**Logarithmic divergence of LDA correlation: inferring its coefficients from scaled Li⁺ densities**

**Conventions.** Hartree atomic units are used. The gas is spin-unpolarised, r_s = (3/(4πn))^(1/3), and uniform scaling means n_γ(r) = γ³n(γr). The model density of Li⁺ is the hydrogenic 1s² density n(r) = (2Z³/π) exp(−2Zr) with Z = 3.

**Premise.** The correlation energy per electron is ε_c = c₀ ln r_s − c₁ + δ(r_s), with |δ(r_s)| ≤ K√r_s for all r_s > 0 and some constant K.

**Law.** As γ → ∞,

E_LDA[n_γ] = 2[c₀(1 + ⅓ ln(3/8) − ln(Zγ)) − c₁] + o(1).

**Problem.** The following values of w = −E_LDA[n_γ] were made for this exercise with δ = 0 and rounded to four decimals. Find c₀ and c₁.

| γ | w (hartree) |
|---|---|
| 10000 | 0.6930 |
| 100000 | 0.8362 |
| 1000000 | 0.9794 |

**Answer.** Let D = ln(γ₂/γ₁) = ln(γ₃/γ₂), B = 1 + ⅓ ln(3/8) − ln(Zγ₂), and let w̄ be the mean reading. Least squares gives

c₀ = (w₃ − w₁)/(4D) = 0.031095 ± 0.000011 hartree,
c₁ = Bc₀ + w̄/2 = 0.04687 ± 0.00014 hartree.

The ± values are worst-case rounding bounds.

**Proof of the law.** Scaling replaces Z by Zγ in the density. With x = Zγr,

4πr²n_γ dr = 8x²e^(−2x) dx,
ln r_s = ⅓ ln(3/8) − ln(Zγ) + 2x/3.

The weight 8x²e^(−2x) integrates to 2, and its integral with 2x/3 is also 2. This gives the bracket in the law. The remainder obeys

|∫n_γ δ d³r| ≤ K ∫n_γ √r_s d³r = 2(6/5)³(3/8)^(1/6) (Zγ)^(−1/2) K,

which tends to zero.

**Proof of the inversion.** With δ = 0, the law reads

w = 2c₁ − 2Bc₀ + 2c₀ ln(γ/γ₂).

The three values of ln(γ/γ₂) are −D, 0 and D. The least-squares slope is therefore (w₃ − w₁)/(2D) = 2c₀, and the value at the centre is w̄ = 2c₁ − 2Bc₀. Solving these two equations gives the answer.

**Errors.** Let the readings carry errors δ₁, δ₂, δ₃, each at most h = 0.00005 hartree in magnitude. Since B < 0, set q = −B/(4D). Then

Δc₀ = (δ₃ − δ₁)/(4D),
Δc₁ = (1/6 + q)δ₁ + δ₂/6 + (1/6 − q)δ₃.

Here q = 1.30 exceeds 1/6, so the largest magnitudes are

|Δc₀| ≤ h/(2D),
|Δc₁| ≤ h(2q + 1/6).

The second bound is 12.7 times the first, because c₁ is found by extrapolating from the centre of the data to B = 0.

How far beyond the readings must the fit be extended to reach c₁? The plot shows w against γ for Z = 3 and δ = 0, with the three readings and the least-squares line. The line passes through 2c₁ at γ = 0.65, where B, taken with γ in place of γ₂, vanishes; this is more than four decades below the lowest γ in the data.

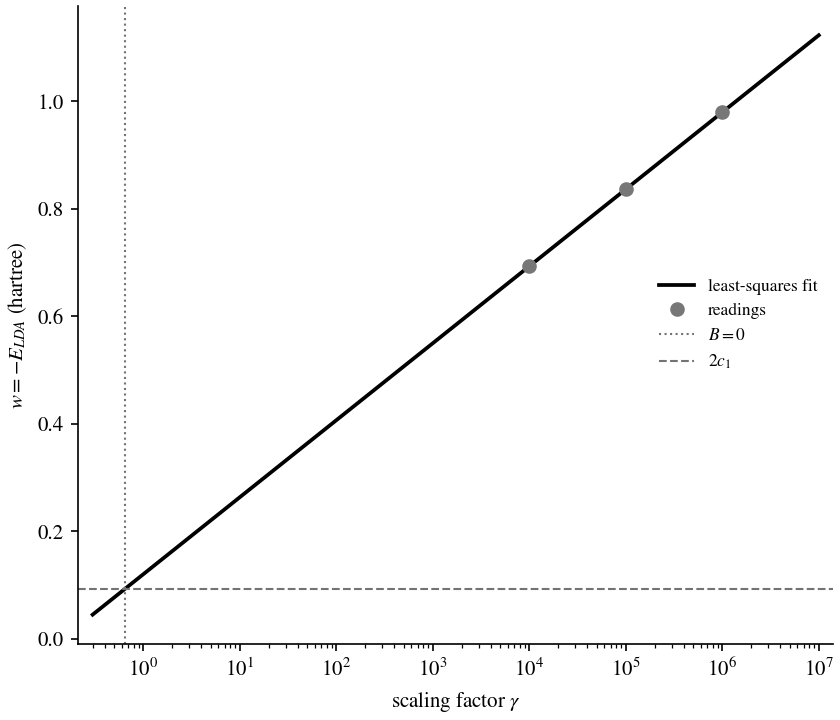

**Checks.** Rounding permits |w₁ − 2w₂ + w₃| ≤ 4h, and the readings satisfy this. The Gell-Mann–Brueckner coefficient (1 − ln 2)/π² = 0.031091 hartree lies within the inferred interval for c₀.

**Consequence.** Let E_c^λ[n] be the exact correlation energy at coupling strength λ and fixed density. Assume a nondegenerate noninteracting ground state and E_c^λ[n] = λ²E₂ + o(λ²) with finite E₂. The scaling relation E_c[n_γ] = γ²E_c^(1/γ)[n] then gives E_c[n_γ] → E₂. The inferred interval for c₀ is positive, so E_LDA[n_γ] − E_c[n_γ] → −∞. In the logarithmic law, each tenfold increase of γ lowers E_LDA by 2c₀ ln 10 = 0.1432 hartree.